\section*{Keller--Dykhne duality for a layer with log-symmetric conductance}

\subsection*{Statement}

A planar layer has the sheet conductance tensor $\boldsymbol\sigma(\mathbf r)$, with $\mathbf r=(x,y)$. The sheet current density $\mathbf j$ and the driving field $\mathbf E$ obey
\begin{equation}
\mathbf j=\boldsymbol\sigma\mathbf E,\qquad
\partial_xE_y-\partial_yE_x=0,\qquad
\partial_xj_x+\partial_yj_y=0 .
\label{eq:field}
\end{equation}
Angle brackets denote the mean over the random medium, and the effective tensor is defined by $\langle\mathbf j\rangle=\boldsymbol\sigma_e\langle\mathbf E\rangle$. Under premises P1 to P3 below, the following results hold.

\textbf{(A) Log-symmetric medium.} Let the conductance be a scalar, $\sigma(\mathbf r)=\sigma_0e^{\chi(\mathbf r)}$ with constant $\sigma_0>0$, and let the random fields $\chi$ and $-\chi$ have the same law. Then $\det\boldsymbol\sigma_e=\sigma_0^2$. If the medium is also isotropic, its effective conductance is the scalar
\begin{equation}
\sigma_e=\sigma_0=\exp\langle\ln\sigma\rangle .
\label{eq:main}
\end{equation}
Here $\ln\sigma$ stands for $\ln(\sigma/\sigma_u)$ with a fixed unit $\sigma_u$, and the exponential is multiplied by $\sigma_u$. The choice of $\sigma_u$ cancels.

\textbf{(B) Two phases.} Let the scalar conductance take the values $s_1$ and $s_2$ on two complementary random sets. With $x$ and $y$ along the principal axes of $\boldsymbol\sigma_e$,
\begin{equation}
\sigma_{xx}(s_1,s_2)\,\sigma_{yy}(s_2,s_1)=s_1s_2 ,
\label{eq:keller}
\end{equation}
where $\sigma_{xx}$ and $\sigma_{yy}$ are effective values and the exchanged arguments denote the same geometry with the phases interchanged. If the medium is isotropic and the interchange leaves its law unchanged, then $\sigma_e=\sqrt{s_1s_2}$.

\textbf{(C) Polycrystal.} Let $\boldsymbol\sigma(\mathbf r)$ have the same principal values $s_a,s_b$ everywhere and a random orientation. If the polycrystal is isotropic, then $\sigma_e=\sqrt{s_as_b}$.

\textbf{(D) Percolation exponents.} In an isotropic two-phase family that the interchange maps from area fraction $p$ to $1-p$, with its threshold at $p=1/2$, the exponent $t$ of the conductor--insulator mixture and the exponent $s$ of the conductor--superconductor mixture are equal, provided that the power law defining $t$ exists.

\subsection*{Premises and conventions}

\textbf{P1.} The tensor $\boldsymbol\sigma(\mathbf r)$ is real and symmetric, and there are constants $0<m\le M$ such that $m|\mathbf v|^2\le\mathbf v\cdot\boldsymbol\sigma\mathbf v\le M|\mathbf v|^2$ for each vector $\mathbf v$.

\textbf{P2.} The random field $\boldsymbol\sigma$ is stationary and ergodic under translations in the plane. By the ergodic theorem, $\langle\cdot\rangle$ then equals the average over a large area with probability one.

\textbf{P3.} Fields are square-integrable and are translation-covariant functions of $\boldsymbol\sigma$: a shift of the medium shifts the fields with it. By P2 they are then jointly stationary and ergodic with $\boldsymbol\sigma$. Under P1 and P2 the theorem of stochastic homogenisation supplies a solution of \eqref{eq:field} for each prescribed mean field, and media with equal laws have equal effective tensors.

The Weyl decomposition for such fields gives, for a curl-free $\mathbf a$ and a divergence-free $\mathbf b$,
\begin{equation}
\langle\mathbf a\cdot\mathbf b\rangle=\langle\mathbf a\rangle\cdot\langle\mathbf b\rangle .
\label{eq:weyl}
\end{equation}

``Isotropic'' means here that a quarter turn of the medium leaves its law unchanged. The matrix of the counter-clockwise quarter turn is
\begin{equation}
\mathbf R=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad
\mathbf R^{-1}=\mathbf R^{T},\qquad
\mathbf R\mathbf v=(-v_y,v_x).
\label{eq:R}
\end{equation}

\subsection*{Proof, step 1: properties of the effective tensor}

\emph{Uniqueness.} Let two solutions have the same mean field, and let $\mathbf D$ be the difference of their driving fields. Then $\mathbf D$ is curl-free with zero mean, and $\boldsymbol\sigma\mathbf D$ is divergence-free. Equation \eqref{eq:weyl} gives $\langle\mathbf D\cdot\boldsymbol\sigma\mathbf D\rangle=0$, and the lower bound in P1 forces $\mathbf D=0$.

\emph{Symmetry.} Let $\mathbf E_1,\mathbf E_2$ be solutions with means $\mathbf e_1,\mathbf e_2$. By \eqref{eq:weyl},
\begin{equation}
\langle\mathbf E_1\cdot\boldsymbol\sigma\mathbf E_2\rangle
=\mathbf e_1\cdot\boldsymbol\sigma_e\mathbf e_2 .
\end{equation}
The left side is unchanged when the labels are exchanged, because $\boldsymbol\sigma$ is symmetric. Hence $\boldsymbol\sigma_e$ is symmetric.

\emph{Positivity.} For $\mathbf E_1=\mathbf E_2=\mathbf E$ with mean $\mathbf e$, P1 and the inequality $\langle|\mathbf E|^2\rangle\ge|\mathbf e|^2$ give $\mathbf e\cdot\boldsymbol\sigma_e\mathbf e\ge m|\mathbf e|^2$. Hence $\boldsymbol\sigma_e$ is invertible.

\emph{Isotropy.} For a symmetric matrix $\mathbf S$ with diagonal entries $S_{xx},S_{yy}$ and off-diagonal entry $S_{xy}$, the product $\mathbf R\mathbf S\mathbf R^T$ exchanges the diagonal entries and reverses the sign of $S_{xy}$. In an isotropic medium $\mathbf R\boldsymbol\sigma_e\mathbf R^T=\boldsymbol\sigma_e$, so the diagonal entries are equal and the off-diagonal entry vanishes. The effective tensor is then a scalar $\sigma_e$ times the unit matrix, and $\det\boldsymbol\sigma_e=\sigma_e^2$.

\subsection*{Proof, step 2: the dual medium}

Take a constant $c>0$ with the dimension of a sheet conductance and define
\begin{equation}
\mathbf E'=\frac1c\,\mathbf R\mathbf j,\qquad
\mathbf j'=c\,\mathbf R\mathbf E .
\label{eq:dual}
\end{equation}
With \eqref{eq:R} and \eqref{eq:field},
\begin{align}
\partial_xE'_y-\partial_yE'_x&=\frac1c\left(\partial_xj_x+\partial_yj_y\right)=0,\\
\partial_xj'_x+\partial_yj'_y&=-c\left(\partial_xE_y-\partial_yE_x\right)=0 .
\end{align}
The turn thus exchanges the two differential conditions. To find the material law of the primed fields, insert $\mathbf E=\boldsymbol\sigma^{-1}\mathbf j$ and $\mathbf j=c\,\mathbf R^T\mathbf E'$:
\begin{equation}
\mathbf j'=\boldsymbol\sigma'\mathbf E',\qquad
\boldsymbol\sigma'=c^2\,\mathbf R\boldsymbol\sigma^{-1}\mathbf R^T .
\end{equation}
The inverse of a symmetric two-by-two matrix $\mathbf S$ has diagonal entries $S_{yy}/\det\mathbf S$ and $S_{xx}/\det\mathbf S$, in this order, and off-diagonal entry $-S_{xy}/\det\mathbf S$. The rule of step 1 for $\mathbf R(\cdot)\mathbf R^T$ exchanges the first two and reverses the third, so that
\begin{equation}
\mathbf R\mathbf S^{-1}\mathbf R^T=\frac{\mathbf S}{\det\mathbf S},
\qquad
\boldsymbol\sigma'=\frac{c^2}{\det\boldsymbol\sigma}\,\boldsymbol\sigma .
\label{eq:local}
\end{equation}
The principal values of $\boldsymbol\sigma'$ lie between $c^2/M$ and $c^2/m$, so the dual medium satisfies P1. It inherits P2 because it is a pointwise function of $\boldsymbol\sigma$. Since $\det\boldsymbol\sigma'=c^4/\det\boldsymbol\sigma$, the same map takes $\boldsymbol\sigma'$ back to $\boldsymbol\sigma$. The primed fields are therefore translation-covariant functions of $\boldsymbol\sigma'$, as P3 requires in the dual medium.

\subsection*{Proof, step 3: the dual effective tensor}

The means of \eqref{eq:dual} are $\langle\mathbf E'\rangle=\mathbf R\langle\mathbf j\rangle/c$ and $\langle\mathbf j'\rangle=c\,\mathbf R\langle\mathbf E\rangle$. For any vector $\mathbf v$, the choice $\langle\mathbf E\rangle=c\,\boldsymbol\sigma_e^{-1}\mathbf R^T\mathbf v$ gives $\langle\mathbf E'\rangle=\mathbf v$. By uniqueness, the primed fields are the solution in the dual medium for this mean field. Therefore
\begin{equation}
\langle\mathbf j'\rangle=c^2\,\mathbf R\boldsymbol\sigma_e^{-1}\mathbf R^T\mathbf v .
\end{equation}
Since $\mathbf v$ is arbitrary and $\boldsymbol\sigma_e$ is symmetric, \eqref{eq:local} yields
\begin{equation}
\boldsymbol\sigma'_e=\frac{c^2}{\det\boldsymbol\sigma_e}\,\boldsymbol\sigma_e .
\label{eq:master}
\end{equation}
Results (A) to (D) follow from \eqref{eq:local} and \eqref{eq:master} by suitable choices of $c$.

\subsection*{Proof, step 4: the four results}

\textbf{(A)} For a scalar conductance $\det\boldsymbol\sigma=\sigma^2$, and \eqref{eq:local} reads $\sigma'=c^2/\sigma$. With $c=\sigma_0$,
\begin{equation}
\sigma'(\mathbf r)=\sigma_0e^{-\chi(\mathbf r)} .
\end{equation}
This field has the same law as $\sigma$, so $\boldsymbol\sigma'_e=\boldsymbol\sigma_e$ by P3. Equation \eqref{eq:master} then requires $\det\boldsymbol\sigma_e=\sigma_0^2$. In an isotropic medium $\sigma_e^2=\sigma_0^2$, and positivity selects $\sigma_e=\sigma_0$. The equal laws of $\chi$ and $-\chi$ give $\langle\chi\rangle=0$, hence $\langle\ln\sigma\rangle=\ln\sigma_0$. This proves \eqref{eq:main}.

\textbf{(B)} Choose $c^2=s_1s_2$. Then $\sigma'=s_1s_2/\sigma$ equals $s_2$ where $\sigma=s_1$, and $s_1$ where $\sigma=s_2$. The dual medium is the interchanged one. By \eqref{eq:master} its effective tensor is proportional to the original tensor, so both share principal axes. On these axes $\det\boldsymbol\sigma_e=\sigma_{xx}\sigma_{yy}$, and the $yy$ entry of \eqref{eq:master} is
\begin{equation}
\sigma_{yy}(s_2,s_1)=\frac{s_1s_2}{\sigma_{xx}(s_1,s_2)} ,
\end{equation}
which is \eqref{eq:keller}. If the medium is isotropic and the interchange preserves its law, all entries in \eqref{eq:keller} equal $\sigma_e$, and $\sigma_e=\sqrt{s_1s_2}$.

\textbf{(C)} Here $\det\boldsymbol\sigma=s_as_b$ at each point. With $c^2=s_as_b$, \eqref{eq:local} gives $\boldsymbol\sigma'=\boldsymbol\sigma$ point by point. Equation \eqref{eq:master} gives $\det\boldsymbol\sigma_e=s_as_b$, and isotropy gives the stated root.

\textbf{(D)} Let $\sigma_e(p)$ be the effective conductance when phase 1, with conductance $s_1$, covers the area fraction $p$. Interchanging the phases turns this medium into one with the law of fraction $1-p$. Equation \eqref{eq:keller} becomes $\sigma_e(p)\,\sigma_e(1-p)=s_1s_2$. Equations \eqref{eq:field} are linear, so $h=\sigma_e/s_1$ depends on $p$ and $\rho=s_2/s_1$, and
\begin{equation}
h(p,\rho)\,h(1-p,\rho)=\rho .
\label{eq:h}
\end{equation}
The exponent $t$ is defined by taking first $\rho\to0$ and then small $\delta>0$:
\begin{equation}
\lim_{\rho\to0}h\!\left(\tfrac12+\delta,\rho\right)\simeq A\,\delta^{t},\qquad A>0 .
\end{equation}
The exponent $s$ is defined by the growth of $\sigma_e/s_2=h/\rho$ as $\delta^{-s}$ on the other side of the threshold, in the same order of limits. From \eqref{eq:h},
\begin{equation}
\lim_{\rho\to0}\frac{h\!\left(\tfrac12-\delta,\rho\right)}{\rho}
=\lim_{\rho\to0}\frac{1}{h\!\left(\tfrac12+\delta,\rho\right)}
\simeq\frac1A\,\delta^{-t}.
\end{equation}
Comparison of the powers gives $s=t$.

\subsection*{Two solvable cases of result (A)}

\emph{Separable pattern.} Take
\begin{equation}
\sigma=\sigma_0\exp\left[a(\cos kx+\cos ky)\right]
\end{equation}
with constants $a>0$ and $k>0$, and with the origin placed at random, uniformly in one period cell. A shift by half a period along both axes reverses the exponent, and a quarter turn preserves the pattern. The premises of \eqref{eq:main} hold. Let $I_0(a)$ be the average of $e^{a\cos\theta}$ over one period of $\theta$. For a mean field $E_0$ along $x$ the solution is
\begin{equation}
E_x=\frac{E_0}{I_0(a)}\,e^{-a\cos kx},\qquad
j_x=\frac{\sigma_0E_0}{I_0(a)}\,e^{a\cos ky},\qquad E_y=j_y=0 .
\end{equation}
$E_x$ does not depend on $y$ and $j_x$ does not depend on $x$, so \eqref{eq:field} is satisfied. The mean current density is $\sigma_0E_0$, which gives $\sigma_e=\sigma_0$ by direct solution.

\emph{Stripes.} Let $\sigma$ depend on $x$ alone, with $\chi$ distributed uniformly between $-w$ and $w$ and $\chi$, $-\chi$ equal in law. For a field along $x$ the current density is constant, and for a field along $y$ the driving field is constant. Hence
\begin{equation}
\sigma_{xx}=\frac1{\langle1/\sigma\rangle}=\sigma_0\frac{w}{\sinh w},\qquad
\sigma_{yy}=\langle\sigma\rangle=\sigma_0\frac{\sinh w}{w}.
\label{eq:stripes}
\end{equation}
Their product is $\sigma_0^2$, as the determinant rule demands.

The two conductances of the stripes move away from $\sigma_0$ by equal distances on a logarithmic scale as $w$ grows, while that of an isotropic log-symmetric medium stays at $\sigma_0$. The plot shows \eqref{eq:stripes} and \eqref{eq:main} in units of $\sigma_0$, as functions of the half-width $w$.

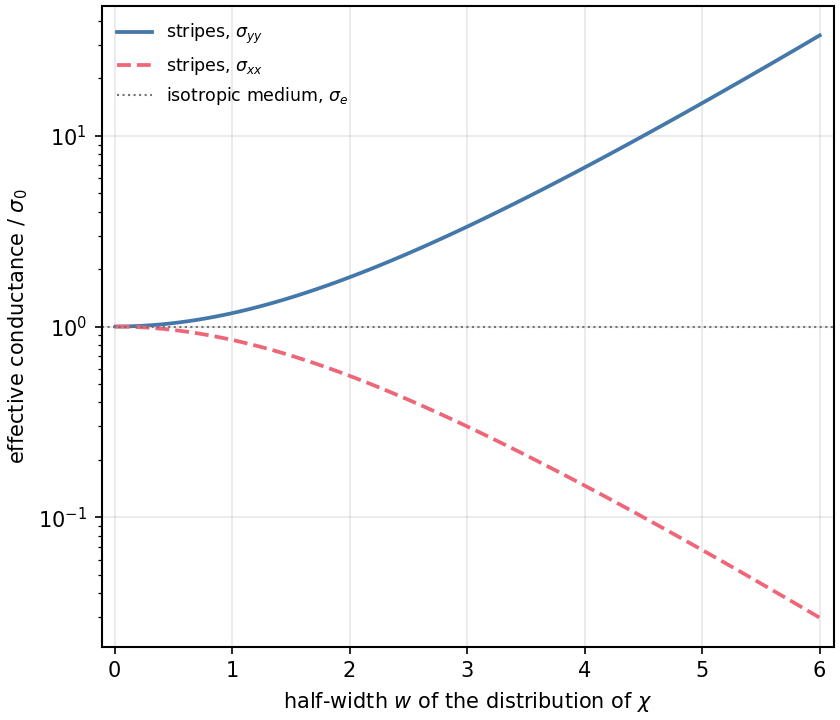

\subsection*{Numerical illustration: an inhomogeneously doped silicon layer}

Consider a model n-type silicon layer of thickness $d$ with insulating faces. Its temperature is uniform, electrons carry the current, and there is no generation or recombination. The electron density $n(\mathbf r)$ does not depend on depth, and the mobility $\mu$ is uniform. Let $\eta$ be the electron quasi-Fermi energy and $q$ the elementary charge. To first order in the applied voltage, the drift--diffusion current per cross-sectional area is
\begin{equation}
\mathbf J=\mu n\nabla\eta=q\mu n\,\mathbf E,\qquad \mathbf E=\frac{\nabla\eta}{q},
\end{equation}
with $n$ at its equilibrium value. The driving field includes diffusion and is curl-free because it is a gradient. With contacts that impose no variation over the depth, integration over $d$ gives \eqref{eq:field} with $\sigma=q\mu nd$.

The doping pattern is assumed to produce
\begin{equation}
n(\mathbf r)=n_0\exp\left[w\,\operatorname{erf}\!\left(\frac{u(\mathbf r)}{\sqrt2}\right)\right],
\end{equation}
where $u$ is a Gaussian random field of zero mean and unit variance. Its covariance is continuous, depends on distance alone and tends to zero at large distance, so $u$ is stationary, ergodic and isotropic. The fields $u$ and $-u$ have the same law, and erf is odd, so $\chi=w\,\operatorname{erf}(u/\sqrt2)$ is log-symmetric as a whole field. It is bounded, and at each point it is distributed uniformly between $-w$ and $w$. All premises of \eqref{eq:main} are met.

The density is assumed to range from $n_1=$ 10¹⁶ cm$^{-3}$ to $n_2=$ 10¹⁸ cm$^{-3}$. The assumed mobility is 500 cm$^2$/(V\,s), and the assumed thickness is 200 nm. The range fixes
\begin{equation}
n_0=\sqrt{n_1n_2},\qquad w=\tfrac12\ln\frac{n_2}{n_1},
\end{equation}
so that $n_0=$ 1.00 × 10¹⁷ cm$^{-3}$ and $w=$ 2.30. By \eqref{eq:main} the effective sheet resistance is
\begin{equation}
R_e=\frac1{\sigma_e}=\frac1{q\mu n_0d},
\end{equation}
with the value 6.24 k$\Omega$ per square.

A uniform layer with the same number of electrons per area, the same thickness and the same mobility has the density $\langle n\rangle=n_0\sinh w/w$, by the average in \eqref{eq:stripes}. Its sheet resistance is 2.90 k$\Omega$ per square. In this model, the doping pattern therefore raises the sheet resistance by the factor $\sinh w/w=$ 2.15 at a fixed number of electrons.